Homoaromaticity: a Hückel chain closed by one weak link

Take N ≥ 3 carbon sites, numbered 1 to N, with one p orbital each. The orbitals are orthonormal and share the Coulomb integral α. Their signs are chosen so that each of the N − 1 bonds along the chain has the same resonance integral β < 0. The ends 1 and N are joined by a link with resonance integral kβ, where −1 ≤ k ≤ 1. All other matrix elements vanish, the geometry is fixed, and electron repulsion is left out. Reversing the sign of one orbital reverses two resonance integrals of the ring and leaves the product of all N unchanged, so the sign of k cannot be removed by a choice of orbital signs. We call k > 0 the Hückel topology and k < 0 the Möbius topology.

The Hamiltonian is α + βA, where the matrix A has the entry 1 between chain neighbours, k in the positions (1, N) and (N, 1), and zeros elsewhere. An orbital of energy α + βx is an eigenvector of A with eigenvalue x. The levels are numbered so that x_1 ≥ x_2 ≥ … ≥ x_N, which makes level 1 the lowest in energy, and c_m(j) is the real, normalised coefficient of orbital m on site j. There are 2M electrons, with 1 ≤ M ≤ N − 1, and they fill the first M orbitals in pairs. The π energy E and the bond orders p_ij are

E = 2Mα + βW,   W = 2 Σ x_m,   p_ij = 2 Σ c_m(i) c_m(j),   (1)

with sums over m = 1, …, M. The stabilisation by the link is

S = E(0) − E(k) = |β| [W(k) − W(0)],   (2)

so S > 0 means that closing the ring lowers the energy. The symbol p_1N denotes the end-to-end bond order of the open chain, k = 0.

Problem 1. The open chain

Find the secular polynomial D_N(x) = det(x − A) for k = 0, its roots and the orbitals. How are the two end coefficients of an orbital related?

Solution. Expansion of the tridiagonal determinant along its first row gives

D_N = x D_(N−1) − D_(N−2),   D_0 = 1,   D_1 = x.

This is the recursion of the Chebyshev polynomials of the second kind, U_N, in the variable x/2. With x = 2 cos t, the identity

sin(j − 1)t + sin(j + 1)t = 2 cos t sin jt   (3)

shows that the recursion and both starting values are satisfied by

D_N(x) = U_N(x/2) = sin(N + 1)t / sin t.   (4)

The N roots lie at t = mφ, where φ = π/(N + 1) and m = 1, …, N. By (3), coefficients proportional to sin jmφ solve the eigenvalue equation at every site, since they vanish at the fictitious sites j = 0 and j = N + 1. Their squares sum to (N + 1)/2. Writing u_m(j) for the coefficients of the open chain, we have

x_m(0) = 2 cos mφ,   u_m(j) = √(2/(N + 1)) sin jmφ.   (5)

Because Nmφ = mπ − mφ, the end coefficients obey

u_m(N) = (−1)^(m+1) u_m(1) ≠ 0.   (6)

They have equal signs for odd m and opposite signs for even m. Equations (4) to (6) hold for a chain of any length.

Problem 2. Closing the ring

(a) Find the secular polynomial P(x) = det(x − A) for arbitrary k, and its roots for k = ±1. (b) Show that no level is degenerate for |k| < 1.

Solution. (a) Write the determinant as a sum over permutations of the sites. A term vanishes unless its permutation leaves each site in place or moves it to a site bonded to it. Such a permutation either consists of fixed sites and exchanges of bonded pairs, or shifts all sites by one step around the ring. The terms therefore fall into three classes.

The terms that do not use the link are those of the open chain, and they sum to D_N.

The terms that exchange sites 1 and N contain the factor (−k)² and the sign −1 of the exchange. The remaining sites form an open chain of length N − 2, so these terms sum to −k² D_(N−2).

Each of the two shifts around the ring is a cycle of length N, with sign (−1)^(N−1). Its product of matrix elements is (−1)^N k. Each shift thus contributes −k, for even and odd N alike.

Adding the classes and using (4) gives

P(x) = U_N(x/2) − k² U_(N−2)(x/2) − 2k.   (7)

For k = ±1 we use sin(N + 1)t − sin(N − 1)t = 2 cos Nt sin t and find P = 2 cos Nt − 2k. With integer l, the roots are x = 2 cos(2πl/N) for the uniform Hückel ring, k = 1, and x = 2 cos[(2l + 1)π/N] for the uniform Möbius ring, k = −1.

(b) Suppose that a level is degenerate. Two of its orbitals can then be combined into a nonzero eigenvector with c(1) = 0. The eigenvalue equations of this vector at sites 2 to N are those of an open chain of N − 1 sites, so (6) gives c(N) = ±c(2) ≠ 0. The equation at site 1 reads c(2) + k c(N) = 0, which requires |k| = 1.

For |k| < 1 the roots of P are therefore simple. They are smooth functions of k, they do not cross, and each keeps the label m that it has in the open chain.

Problem 3. The shift of a single level

Use (7) to find x_m(k) to first order in k, and express the shift through the orbitals of the open chain.

Solution. The term in k² does not contribute at first order. Put x = x_m(0) + δx_m in P(x) = 0. With a prime for the derivative with respect to x,

D_N′(x_m(0)) δx_m − 2k = 0.

At t = mφ the numerator of (4) vanishes, so dD_N/dt = (N + 1)(−1)^m / sin mφ. Dividing by dx/dt = −2 sin mφ and comparing with (5) and (6), we obtain

1/D_N′(x_m(0)) = (−1)^(m+1) [2/(N + 1)] sin² mφ = u_m(1) u_m(N).   (8)

Hence

x_m(k) = x_m(0) + 2k u_m(1) u_m(N) + O(k²).   (9)

The shift is the expectation value of the link part of A in the unperturbed orbital, in agreement with first-order perturbation theory. For k > 0 the levels with odd m move to larger x and so fall in energy, while the levels with even m rise. For k < 0 each of these shifts is reversed.

Problem 4. The initial stabilisation and the electron count

Sum the shifts over the occupied levels. Evaluate the sum in closed form and determine its sign.

Solution. Insert (9) in (1). The sum of the products 2u_m(1)u_m(N) is the end-to-end bond order of the open chain, so

E(k) − E(0) = 2kβ p_1N + O(k²),   S = 2k|β| p_1N + O(k²),   (10)

where, by (8),

p_1N = [4/(N + 1)] Σ (−1)^(m+1) sin² mφ.

To evaluate the alternating sum, define T_m = sin mφ sin(m + 1)φ, with T_0 = 0. Multiplying (3), taken at j = m and t = φ, by sin mφ gives

T_(m−1) + T_m = 2 cos φ sin² mφ.

In the alternating sum of the left side, each T_m with m < M occurs twice with opposite signs. The term (−1)^(M+1) T_M remains, and

p_1N = (−1)^(M+1) [2/(N + 1)] sin Mφ sin(M + 1)φ / cos φ.   (11)

For 1 ≤ M ≤ N − 1 the angles Mφ and (M + 1)φ lie between 0 and π, and φ lies between 0 and π/2. Both sines and the cosine are positive, so the sign of p_1N is (−1)^(M+1), whatever the length of the chain.

An odd M means 4n + 2 electrons, with integer n, and gives p_1N > 0. An even M means 4n electrons and gives p_1N < 0. We call the weakly closed ring homoaromatic if the link lowers the energy at first order, k p_1N > 0, and homoantiaromatic if it raises the energy, k p_1N < 0. For k > 0 the rings with 4n + 2 electrons are homoaromatic and those with 4n electrons are homoantiaromatic. For k < 0 the assignments are exchanged.

The sign of p_1N is also that of u_M(1)u_M(N), the product for the highest occupied orbital, and the product for the lowest empty orbital has the opposite sign. By (9), the link initially widens the gap between these two levels in a homoaromatic ring and narrows it in a homoantiaromatic ring.

For odd N, the singly charged ions have M = (N ± 1)/2. One of the sines in (11) then equals 1 and the other equals cos φ, so that

|p_1N| = 2/(N + 1).   (12)

The anion and the cation differ by one in M, and their end-to-end bond orders are equal and opposite.

Problem 5. A link of finite strength

Show that the first-order term of (10) is a lower bound on S for all −1 ≤ k ≤ 1. Does the sign of the initial effect persist as |k| grows? Examine eight electrons on eight sites.

Solution. By the variation principle, W(k) is the maximum of 2 Σ v_mᵀ A v_m over all sets of M orthonormal vectors v_m. For a fixed set this expression is linear in k. A maximum of linear functions is convex, so W(k) is a convex function of k.

The occupied orbitals of the open chain are one admissible set, and they give the value W(0) + 2k p_1N. The maximum is at least as large, so

S ≥ 2k|β| p_1N.   (13)

A homoaromatic ring is therefore stabilised at every strength of the link up to |k| = 1, by at least the first-order amount. For a homoantiaromatic ring, (13) says that the destabilisation −S does not exceed its first-order value, and it leaves the sign of S open.

That sign can change. For N = 8 and M = 4, equation (11) gives p_18 = −0.229, so a small positive k raises the energy. From (5), W(0) = 9.518. At k = 1 the four occupied levels are 2, √2, √2 and 0, which gives W(1) = 4 + 4√2 = 9.657. This exceeds W(0), so the fully closed ring lies below the open chain in energy although it starts out above it.

Problem 6. The ring current

A magnetic flux Φ threads the ring. In the London model each resonance integral acquires a phase factor, and the phases add up around the ring to θ = eΦ/ħ, where e is the elementary charge. Count the current I as positive when its own field points along the positive direction of Φ, so that I = −dE/dΦ. Find I to first order in Φ for |k| < 1.

Solution. By changing the phases of the orbitals one after another along the chain, the whole phase can be moved onto the link. The entries of A in the positions (1, N) and (N, 1) become k exp(iθ) and k exp(−iθ). In the expansion of Problem 2 the exchange of 1 and N contains their product and is unchanged. Each of the two shifts around the ring contains one of them, so −2k in (7) becomes −2k cos θ. With P still denoting the polynomial at zero flux, the levels obey

P(x) + 2k(1 − cos θ) = 0.

The roots of P are simple, so for small θ each level moves by −kθ²/P′(x_m). Summation over the occupied levels gives

W(k, θ) = W(k, 0) − gθ²/2 + O(θ⁴),   g = 4k Σ 1/P′(x_m),   (14)

where x_m = x_m(k) is taken at zero flux. The current is

I = −β (e/ħ) ∂W/∂θ = −|β| g (e/ħ)² Φ.   (15)

For a weak link, P′(x_m) in (14) may be replaced at leading order by D_N′(x_m(0)), and (8) gives

g = 2k p_1N + O(k²).   (16)

The product k p_1N thus controls both the energy and the current. For small |k| a homoaromatic ring has g > 0 and carries a diamagnetic current, which opposes the applied flux. A homoantiaromatic ring has g < 0 and carries a paramagnetic current.

For a scale of comparison, take the uniform ring with N = 6, k = 1 and six electrons. Its secular equation is cos 6t = cos θ, with solutions t = (θ + 2πl)/6. At small θ the occupied levels are l = 0 and l = ±1, and they give W = 8 cos(θ/6). The coefficient of −θ²/2 is g = 2/9.

Problem 7. The levels of the cyclohexadienyl ions

The cyclohexadienyl anion C₆H₇⁻ and cation C₆H₇⁺ are six-membered carbon rings in which one carbon forms a CH₂ group. Model them by the p orbitals of the other five carbons. Leave the CH₂ group out of the basis, and represent all coupling between its two neighbours, sites 1 and 5, by the link kβ. The anion has six π electrons and the cation four. Factor the secular polynomial and find the levels for the assumed value k = 0.3.

Solution. The recursion of Problem 1 gives D_3 = x³ − 2x and D_5 = x⁵ − 4x³ + 3x. By (7),

P(x) = x⁵ − (4 + k²)x³ + (3 + 2k²)x − 2k.   (17)

The reflection that exchanges 1 with 5 and 2 with 4 leaves A unchanged. The orbitals can therefore be chosen with c(5) = σc(1) and c(4) = σc(2), where σ = ±1. The eigenvalue equations at sites 1 and 2 fix the ratios r = c(2)/c(1) and s = c(3)/c(1), and normalisation fixes c(1):

r = x − σk,   s = xr − 1,   c(1)² = 1/(2 + 2r² + s²).   (18)

An antisymmetric orbital, σ = −1, has s = 0. A symmetric orbital, σ = +1, must satisfy the equation at site 3, xs = 2r. These two conditions give the two factors of

P(x) = (x² + kx − 1)(x³ − kx² − 3x + 2k).   (19)

By (6) the antisymmetric levels are those with m = 2 and m = 4:

x_2 = [−k + √(4 + k²)]/2,   x_4 = [−k − √(4 + k²)]/2.

In the cubic factor, the substitution

x = [k + 2√(9 + k²) cos ψ]/3

leads to

cos 3ψ = k(2k² − 27) / [2(9 + k²)^(3/2)].

If ψ is the solution between 0 and π/3, the angles ψ, ψ − 2π/3 and ψ + 2π/3 give x_1, x_3 and x_5 in this order. The levels of the open chain and of the model at k = 0.3 are:

m     σ      x_m(0)     x_m(k)
1     +1     √3         1.789
2     −1     1          0.861
3     +1     0          0.199
4     −1     −1         -1.161
5     +1     −√3        -1.688

Level 3 is nonbonding in the open chain and becomes bonding through the link. It is filled in the anion and empty in the cation.

Problem 8. The stabilisation of the two ions

Find S for each ion through second order in k. Relate the two ions under k → −k, determine the sign of S for 0 < k ≤ 1, and evaluate S with the assumed value |β| = 2.5 eV.

Solution. The anion has M = 3 and the cation M = 2, so (11) and (12) give p_15 = +1/3 for the anion and p_15 = −1/3 for the cation.

Reversing the signs of the orbitals on sites 2 and 4 reverses the four chain bonds and leaves the link unchanged. It turns A(k) into −A(−k), so that

x_m(−k) = −x_(6−m)(k).   (20)

The five levels sum to the trace of A, which is zero. Hence x_1 + x_2 + x_3 at k equals −(x_4 + x_5) at k, and by (20) this equals x_1 + x_2 at −k. Therefore

W_anion(k) = W_cation(−k),   (21)

and both ions have W(0) = 2 + 2√3.

For the expansion, insert x_1 = √3 + ak + bk² in the cubic factor of (19). The terms in k give 6a = 1, and the terms in k² give 6b + 3√3 a² − 2√3 a = 0. The level x_3 is odd in k by (20), and the cubic gives it the slope 2/3. With the expansion of the square root in x_2,

x_1 = √3 + k/6 + √3 k²/24 + O(k³),
x_2 = 1 − k/2 + k²/8 + O(k³),
x_3 = 2k/3 + O(k³).

Summation over the occupied levels gives

S = |β| [±2k/3 + (3 + √3)k²/12] + O(k³),   (22)

with the upper sign for the anion and the lower sign for the cation. The linear term is 2k|β| p_15, as (10) requires. The quadratic term is positive and the same for both ions.

For the anion, (13) gives S ≥ 2k|β|/3, which is positive throughout 0 < k ≤ 1. For the cation, the occupied levels at k = 1 are 2 and (√5 − 1)/2, so W(1) = 3 + √5. A convex function lies on or below its chord, and thus

S_cation ≤ k|β| (1 + √5 − 2√3),

where the bracket equals −0.228. The cation is destabilised throughout 0 < k ≤ 1.

The table gives the model's values in eV for several assumed k. The second column is the first-order stabilisation of the anion, whose negative is that of the cation. The last two columns use the roots of (19).

k        2k|β|/3      S, anion      S, cation
0.1      0.167        0.176         -0.157
0.3      0.500        0.585         -0.408
0.6      1.000        1.327         -0.620
1        1.667        2.520         -0.570

At k = 0.3, the series (22) gives 0.589 eV for the anion and -0.411 eV for the cation, each within one per cent of the tabulated value.

The plot below shows S for both ions over the whole range −1 ≤ k ≤ 1 at |β| = 2.5 eV, together with the first-order lines ±2k|β|/3. Each curve touches its line at k = 0 and lies above it elsewhere, as (13) requires. The two curves are mirror images, in accordance with (21): the link stabilises the anion and destabilises the cation in the Hückel topology, k > 0, and does the reverse in the Möbius topology, k < 0.

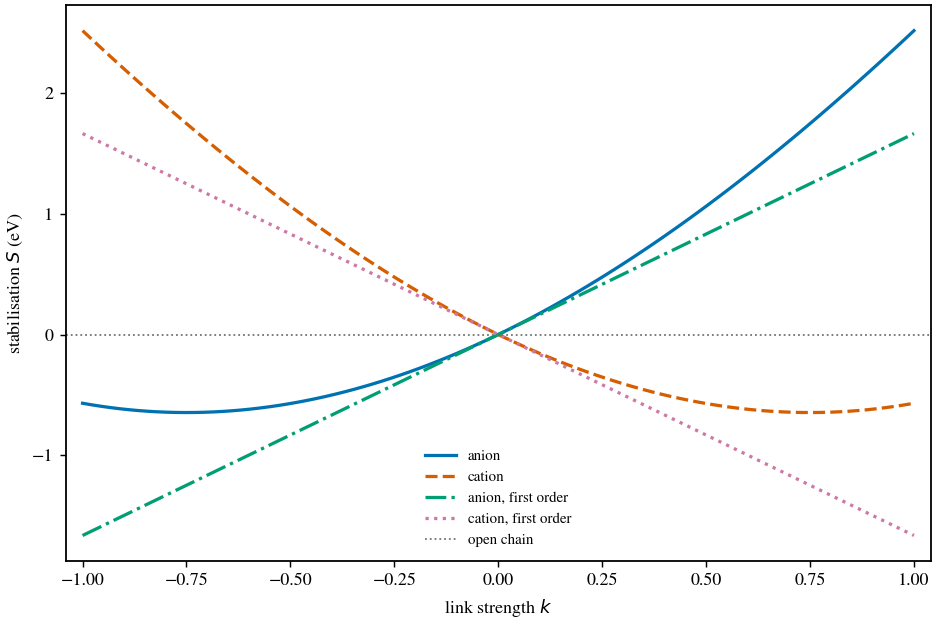

Problem 9. Bond alternation and ring current in the two ions

Measure the alternation of the chain bonds by Δ = p_12 − p_23. Find Δ to first order in k, and evaluate Δ and g for both ions at k = 0.3. Find the current per unit field for a uniform field B normal to the five-site loop, with an assumed loop area of 0.04 nm².

Solution. For the open chain, (5) gives p_12 = (3 + √3)/6 and p_23 = √3/3. These values hold for both ions, because orbital 3 vanishes on site 2. Thus Δ(0) = (3 − √3)/6 = 0.211.

For i ≠ j, the sum of c_m(i)c_m(j) over all five orbitals is zero, since the matrix of coefficients is orthogonal. A bond order of the anion is therefore −2 times this sum over its two empty orbitals. By the sign change that led to (20), these orbitals become the occupied orbitals of the cation at −k, and the product of coefficients on chain neighbours changes sign. It follows that Δ_anion(k) = Δ_cation(−k), so the slopes of Δ at k = 0 are equal and opposite.

At the same k, the two ions differ by the electron pair in orbital 3. To first order, (18) gives r = −k/3, s = −1 and c(1)² = 1/3 for this orbital. The pair contributes −2k/9 to p_12 and +2k/9 to p_23, so Δ_anion − Δ_cation = −4k/9. Hence

Δ = (3 − √3)/6 ∓ 2k/9 + O(k²),   (23)

with the upper sign for the anion.

At finite k the bond orders follow from (1) and (18) with the levels of Problem 7. The coefficient g follows from (14) with the derivative of (17),

P′(x) = 5x⁴ − 3(4 + k²)x² + 3 + 2k².

The current follows from (15), with Φ equal to B times the loop area. At k = 0.3 the model gives:

Ion        p_12      p_23      Δ         g         I/B in A/T
anion      0.752     0.606     0.146     0.145     −5.34 × 10⁻⁹
cation     0.818     0.539     0.279     -0.299    1.11 × 10⁻⁸

The first-order values from (16) are g = ±0.200. At equal β and equal flux, the current of the anion is 0.65 times that of the uniform six-site ring of Problem 6, and the current of the cation is −1.3 times that current, the minus sign marking the opposite sense.

In this model, at k = 0.3, the cyclohexadienyl anion is homoaromatic: the link lowers its π energy by 0.585 eV, reduces its bond alternation and supports a diamagnetic current. The cation is homoantiaromatic: the link raises its π energy by 0.408 eV, increases its bond alternation and supports a paramagnetic current. The sign change behind (21) leaves the phase on the link untouched, so (21) also holds in the presence of flux. For a link of the same strength with k < 0, the two ions therefore exchange their values of S, Δ and g.